# Noise of a ballistic silicon nanowire transistor

## Problem

A model silicon nanowire transistor at $T$ = 10 K is biased at a drain–source voltage $V$ = 3 mV. It has four spin-degenerate transmission eigenchannels, valleys included in this count. Elastic reflection at the gate barrier gives them the assumed energy-independent transmissions $T_n$ = 0.9, 0.8, 0.5 and 0.2. The electrons are phase coherent and noninteracting. Source and drain are equilibrium reservoirs with Fermi functions $f_S$, $f_D$ and fixed chemical potentials, $\mu_S-\mu_D=qV$, where $q$ is the elementary charge.

(a) Derive the current $I$ and its one-sided noise spectral density $S_I$ in the low-frequency limit.

(b) Evaluate the conductance, $I$ and $S_I$.

(c) Find the zero-temperature Fano factor and compare it with $S_I/2qI$ at 10 K.

(d) Find the noise when all four channels are fully open.

## Solution

**(a)** In a long time $t_0$, an energy interval $dE$ supplies $t_0\,dE/h$ orthogonal wave packets per channel and spin from each side. Each pair of opposing packets is an independent trial. If both are empty or both are filled, no net charge is transferred, in the latter case by the Pauli principle. The net number $m$ of electrons passing from source to drain is therefore $+1$ with probability $T_nf_S(1-f_D)$, $-1$ with probability $T_nf_D(1-f_S)$, and otherwise zero. With $P=f_S(1-f_D)+f_D(1-f_S)$,

$$\langle m\rangle=T_n(f_S-f_D),$$

$$\begin{aligned}\operatorname{Var}m&=T_nP-T_n^2(f_S-f_D)^2\\&=T_n^2\,[f_S(1-f_S)+f_D(1-f_D)]+T_n(1-T_n)P.\end{aligned}$$

Means and variances of independent trials add. For the transferred charge $Q$, $I=\langle Q\rangle/t_0$, and the Wiener–Khinchin theorem gives $S_I=2\operatorname{Var}Q/t_0$ as $t_0\to\infty$. Including both spins,

$$I=\frac{2q}{h}\sum_n\int\langle m\rangle\,dE,\qquad S_I=\frac{4q^2}{h}\sum_n\int\operatorname{Var}m\,dE.$$

Put $x=qV/2k_BT$. The ratio $f_S(1-f_D)/[f_D(1-f_S)]$ equals $e^{2x}$, so $P=(f_S-f_D)\coth x$. Also $\int(f_S-f_D)\,dE=qV$, and $f(1-f)=-k_BT\,\partial f/\partial E$ integrates to $k_BT$. Hence

$$I=GV,\qquad G=\frac{2q^2}{h}\sum_nT_n,$$

$$\boxed{S_I=\frac{4q^2}{h}\left[2k_BT\sum_nT_n^2+qV\coth\!\left(\frac{qV}{2k_BT}\right)\sum_nT_n(1-T_n)\right]}$$

As $V\to0$, $qV\coth x\to2k_BT$, and this reduces to the Johnson–Nyquist result $4k_BTG$.

**(b)** The channel sums are

$\sum T_n$ = 2.40, $\quad\sum T_n^2$ = 1.74, $\quad\sum T_n(1-T_n)$ = 0.660.

With $2q^2/h$ = 77.5 μS, the conductance is $G$ = **186 μS** and the current is $I$ = **558 nA**.

The energies are $2k_BT$ = 1.72 meV and $qV$ = 3 meV, so $x$ = 1.74 and $\coth x$ = 1.06. The bracket is

3.00 meV + 2.11 meV = 8.18 × 10⁻²² J.

Since 1 S·J = 1 A²/Hz,

$S_I$ = (1.55 × 10⁻⁴ S)(8.18 × 10⁻²² J) = **1.27 × 10⁻²⁵ A²/Hz**.

**(c)** As $T\to0$ at fixed $V>0$, the first term vanishes and $\coth x\to1$. The Fano factor, the noise relative to the Poisson value $2qI$, becomes

$$F=\frac{\sum_nT_n(1-T_n)}{\sum_nT_n},$$

giving $F$ = **0.275**. At finite temperature, dividing the boxed result by $2qI$ gives

$$\frac{S_I}{2qI}=F\coth x+\frac{1-F}{x}.$$

At 10 K, $2qI$ = 1.79 × 10⁻²⁵ A²/Hz and the ratio is **0.709**. Thermal fluctuations raise it to more than twice $F$ at this bias.

**(d)** With every $T_n=1$, the partition term vanishes and $F=0$. The conductance is $G=8q^2/h$ = 310 μS, and

$S_I=32q^2k_BT/h=4k_BTG$ = **1.71 × 10⁻²⁵ A²/Hz**.

This noise is independent of bias and comes from the thermal fluctuations of the reservoir occupations.

The noise $S_I$ is plotted against bias at $T$ = 10 K, for the transmissions 0.9, 0.8, 0.5 and 0.2 and for four open channels. With partial transmission it starts at the Johnson–Nyquist value $4k_BTG$ and, for $qV\gg2k_BT$, runs parallel to the zero-temperature line $2qIF$, lying above it by the thermal term in $\sum_nT_n^2$. The open channels are the noisier at $V$ = 3 mV, but their noise stays constant and is overtaken at higher bias as the partition noise grows.

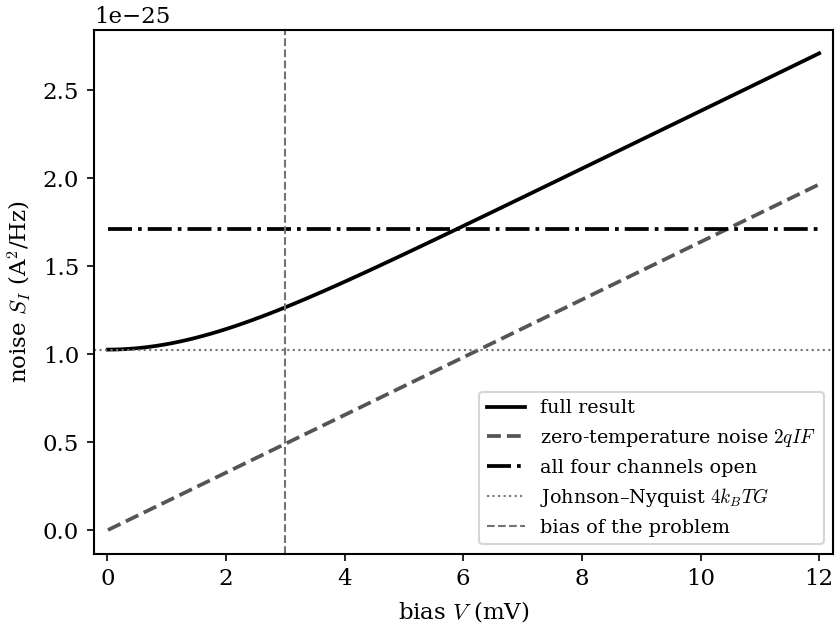

